Variable phase, scattering length and bound-state count for a screened electron-hole pair

1. Premises and conventions

Two particles with reduced mass μ interact through a central potential V(r). For relative angular momentum zero, write the wave function as u(r)/r and set

U(r) = 2μV(r)/ħ².

At energy E = ħ²k²/(2μ), with k > 0, the radial equation is

u″ + [k² − U(r)] u = 0, u(0) = 0, u′(0) = 1.   (1)

A prime means d/dr. The premises are:

(a) U is continuous and negative for every r > 0, and r|U| is bounded near r = 0.
(b) The integral of r²|U| from any positive radius to infinity is finite.
(c) The zero-energy scattering length defined in section 3 has a finite limit at infinity.

Premise (a) admits a potential that behaves as −1/r at the origin. The regular solution then follows from iterating the Volterra equation

u(r) = r + ∫₀ʳ (r − t)[U(t) − k²] u(t) dt.

Since t|U(t)| is bounded near t = 0, the iteration converges on each interval [0, R], uniformly for bounded k. Thus u and u′ depend continuously on k, down to k = 0. They never vanish together at any r, because a solution of (1) with u = u′ = 0 at one point r > 0 is identically zero.

For a radius ρ, let the truncated potential equal U(r) for r < ρ and zero for r > ρ. Inside ρ its regular solution is the same u(r) as for the full potential. Outside ρ that solution is a constant times sin(kr + δ(ρ)). This defines the phase δ(ρ) up to multiples of π. The branch is fixed by δ(0) = 0 and continuity in ρ.

2. The phase equation

Continuity of u and u′ at the cut gives u′/u = k cot(kr + δ), where r now denotes the cut radius. With y = u′/u, equation (1) becomes the Riccati equation

y′ = U − k² − y².

To pass through zeros of u without dividing by zero, introduce the angle θ = kr + δ and an amplitude A > 0:

u = A sin θ, u′ = kA cos θ.

Hence A² = u² + u′²/k², which is never zero. Differentiating the angle of the pair (u′, ku) gives

θ′ = k(u′² − u u″)/(u′² + k²u²).

Insert u″ = (U − k²)u:

θ′ = k[u′² + k²u² − U u²]/(u′² + k²u²)
  = k − kU u²/(u′² + k²u²).

Since sin²θ = k²u²/(u′² + k²u²), the last term is (U/k) sin²θ. Subtracting k yields

δ′(r) = −(1/k) U(r) sin²(kr + δ(r)), δ(0) = 0.   (2)

The initial value agrees with the regular solution, because ku/u′ → 0 as r → 0. For U < 0 the phase never decreases with r. Its limit at infinity exists, since premise (b) makes the tail integral of |U| finite. This limit, δ(k, ∞), is the scattering phase of the full potential.

3. The scattering-length equation

At k = 0 the solution outside the cut is a straight line. When its slope is not zero, it is proportional to r − a, where a is its intercept on the r axis. With u₀ the regular solution at k = 0, matching at the cut gives

a(r) = r − u₀(r)/u₀′(r), a(0) = 0.

Differentiate and use u₀″ = U u₀:

a′ = 1 − (u₀′² − u₀u₀″)/u₀′² = u₀u₀″/u₀′² = U (u₀/u₀′)².

Since u₀/u₀′ = r − a,

a′(r) = U(r) [r − a(r)]², a(0) = 0.   (3)

A pole of a(r) is a radius where u₀′ = 0. There u₀ is not zero, and the reciprocal b = 1/a is smooth:

b′ = −a′/a² = −U (1 − rb)².

At the pole b = 0 and b′ = −U > 0. Therefore a leaves through −∞ and re-enters from +∞. This rule continues (3) through each pole.

4. Poles count bound states

At a pole u₀″ = U u₀ ≠ 0, so zeros of u₀′ are isolated. By premise (c) there are none beyond some radius, so their number is finite. Rolle's theorem places at least one of them between neighbouring zeros of u₀, so the zeros of u₀ are finite in number too. Let N be the number of zeros of u₀ with r > 0.

Between neighbouring zeros, the first of which may be r = 0, u₀ has one sign. Then u₀″ = U u₀ has the opposite sign, u₀′ is strictly monotonic, and it vanishes exactly once. These N intervals contain N poles.

Beyond the last zero take u₀ > 0; the other sign is handled by reversing u₀. Just after that zero u₀′ > 0. If u₀′ vanished later, u₀″ < 0 would make it negative and decreasing from there on. Then u₀ would reach zero again, which contradicts the choice of the last zero. So there is no further pole, and

u₀/u₀′ = r − a(r) > 0 beyond the last zero.   (4)

If N = 0 the same argument applies from r = 0. The number of poles is therefore N.

The Sturm oscillation theorem on the half-line, for the boundary condition u(0) = 0 and a potential obeying (a) and (b), states that the number of negative eigenvalues equals the number of zeros of u₀ in r > 0. Hence

number of poles of a(r) = number N of s-wave bound states.   (5)

5. The phase at zero energy

Choose R beyond the last zero of u₀. The zeros of u₀ are simple. As u and u′ converge uniformly on [0, R] when k → 0, the solution u also has N zeros in 0 < r < R for small k. At each zero sin θ = 0 and θ′ = k > 0, so θ crosses the multiples of π upwards. After N such crossings θ(R) lies between Nπ and (N + 1)π. By (4), u/u′ is positive at R for small k, so

θ(R) = Nπ + arctan[k u(R)/u′(R)].

Write δ = Nπ + kη. Dividing the arctangent by k and letting k → 0 gives

η(R) → u₀(R)/u₀′(R) − R = −a(R).

It remains to control the tail r > R. Equation (2) becomes

η′ = |U| sin²[k(r + η)]/k² ≤ |U| (r + |η|)².

Let a∞ = a(∞) and C = |a∞| + 3. For any ε between 0 and 1, choose R so large that |a(R) − a∞| < ε and

∫_R^∞ |U| (r + C)² dr < ε.

Then take k small enough that |η(R) + a(R)| < ε, which implies |η(R) + a∞| < 2ε. As long as |η| ≤ C, the increase of η from R is less than ε, so |η + a∞| < 3ε and |η| < C. Thus η can never reach the bound C, and the estimate holds for all r ≥ R. Since ε is arbitrary,

δ(k, ∞) = Nπ − k a∞ + o(k) as k → 0.   (6)

In particular δ(0+, ∞) = Nπ. The phase and the poles give the same count, and the slope of the phase at k = 0 is −a∞.

6. A bound on the count

Let w = r u₀′/u₀. Differentiation gives

w′ = rU + w(1 − w)/r.

At r → 0, w → 1. After each zero of u₀, w comes down from +∞. To reach a pole of a(r), where w = 0, it must fall from 1 to 0. On the last such descent before the pole, 0 < w < 1, so −w′ < r|U|. Each pole therefore takes more than one unit of the integral of r|U|. The descents do not overlap, and for N ≥ 1

N < ∫₀^∞ r|U| dr.   (7)

If the integral is at most 1, no pole exists and N = 0.

7. The Yukawa pair in reduced form

For an electron and a hole in a medium of static dielectric constant ε_s, take

V(r) = −e² exp(−r/λ)/(4πε₀ε_s r), a_B = 4πε₀ε_sħ²/(μe²).

Here λ is the screening length. With x = r/λ and g = 2λ/a_B,

λ²U = −g exp(−x)/x, ∫₀^∞ r|U| dr = g.

To compute a∞, rescale the zero-energy solution to unit slope at infinity and measure it in units of λ: u₀ = x + v, with v(0) = 0 and v′(∞) = 0. From here to the end of this section primes mean d/dx. Then

v″ = −g exp(−x)(1 + v/x).

Since (x u₀′ − u₀)′ = x u₀″, and x u₀′ − u₀ runs from 0 to a∞/λ,

a∞/λ = −g ∫₀^∞ exp(−x)(x + v) dx.

Approximate v by a sum of c_j φ_j with φ_j = 1 − exp(−jx), j = 1 to 8. Multiply the equation for v by φ_i and integrate by parts. The boundary term vanishes because φ_i(0) = 0 and v′(∞) = 0. The result is the linear system

(K − gP)c = g b,

K_ij = ∫₀^∞ φ_i′φ_j′ dx = ij/(i + j),
P_ij = ∫₀^∞ φ_iφ_j exp(−x)/x dx = ln[(1 + i)(1 + j)/(1 + i + j)],
b_j = ∫₀^∞ φ_j exp(−x) dx = j/(1 + j).

The logarithm follows by expanding the product φ_iφ_j and applying Frullani's integral. With ∫₀^∞ x exp(−x) dx = 1,

a∞/λ = −g(1 + Σ_j b_j c_j).   (8)

Poles of a(r) are the roots of u₀′ = 1 + Σ_j j c_j exp(−jx).

At the threshold for a bound state the zero-energy solution levels off at infinity. It then has no linear part, so u₀ = v and Kc = gPc. The smallest eigenvalue γ of this problem is the threshold coupling in the eight-function approximation.

8. Illustration: an electron-hole plasma in Ge

The model has isotropic parabolic bands with an assumed reduced mass μ = 0.05 m_e. The static dielectric constant is ε_s = 16.2, a compiled value for Ge at 300 K (Ioffe Institute). The plasma is taken as classical, with equal electron and hole densities n at T = 300 K, so that λ is the Debye length

λ = √[ε₀ε_s k_BT/(2ne²)].

These inputs give a_B = 17.1 nm. The threshold coupling is γ = 1.68. Setting 2λ/a_B = γ gives the model's Mott density, defined here by the loss of the s-wave bound state:

n_M = 2ε₀ε_s k_BT/(e²γ²a_B²) = 5.58 × 10¹⁶ cm⁻³.

Below the Mott density, at n = 4.5 × 10¹⁶ cm⁻³:

λ = 16.0 nm and g = 1.87.
a(r) has a pole at r = 31 nm.
a∞ = 200 nm.

The computed pole gives N ≥ 1, while g < 2 and (7) exclude a second one. Thus N = 1 and δ(0+, ∞) = π. The function a(r) starts at zero, falls to −∞ at the pole, returns from +∞ and settles at the positive value a∞.

Above the Mott density, at n = 2 × 10¹⁷ cm⁻³:

λ = 7.61 nm and g = 0.887.
a∞ = −13 nm.

Now g < 1, so (7) gives N = 0: a(r) has no pole, it descends from zero to a negative limit, and δ(0+, ∞) = 0. Between these two densities the model pair loses its s-wave bound state, and the zero-energy phase drops from π to 0.

The density n is varied in the plot of the reciprocal scattering length 1/a∞, with T = 300 K, ε_s = 16.2 and μ = 0.05 m_e held fixed. The curve passes through zero at the Mott density n_M, from positive values below it to negative values above it. There a∞ itself diverges and changes sign, as the s-wave bound state is lost.

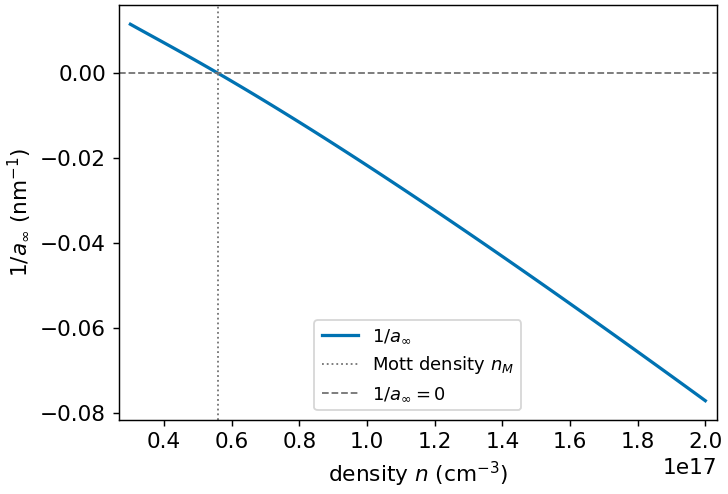

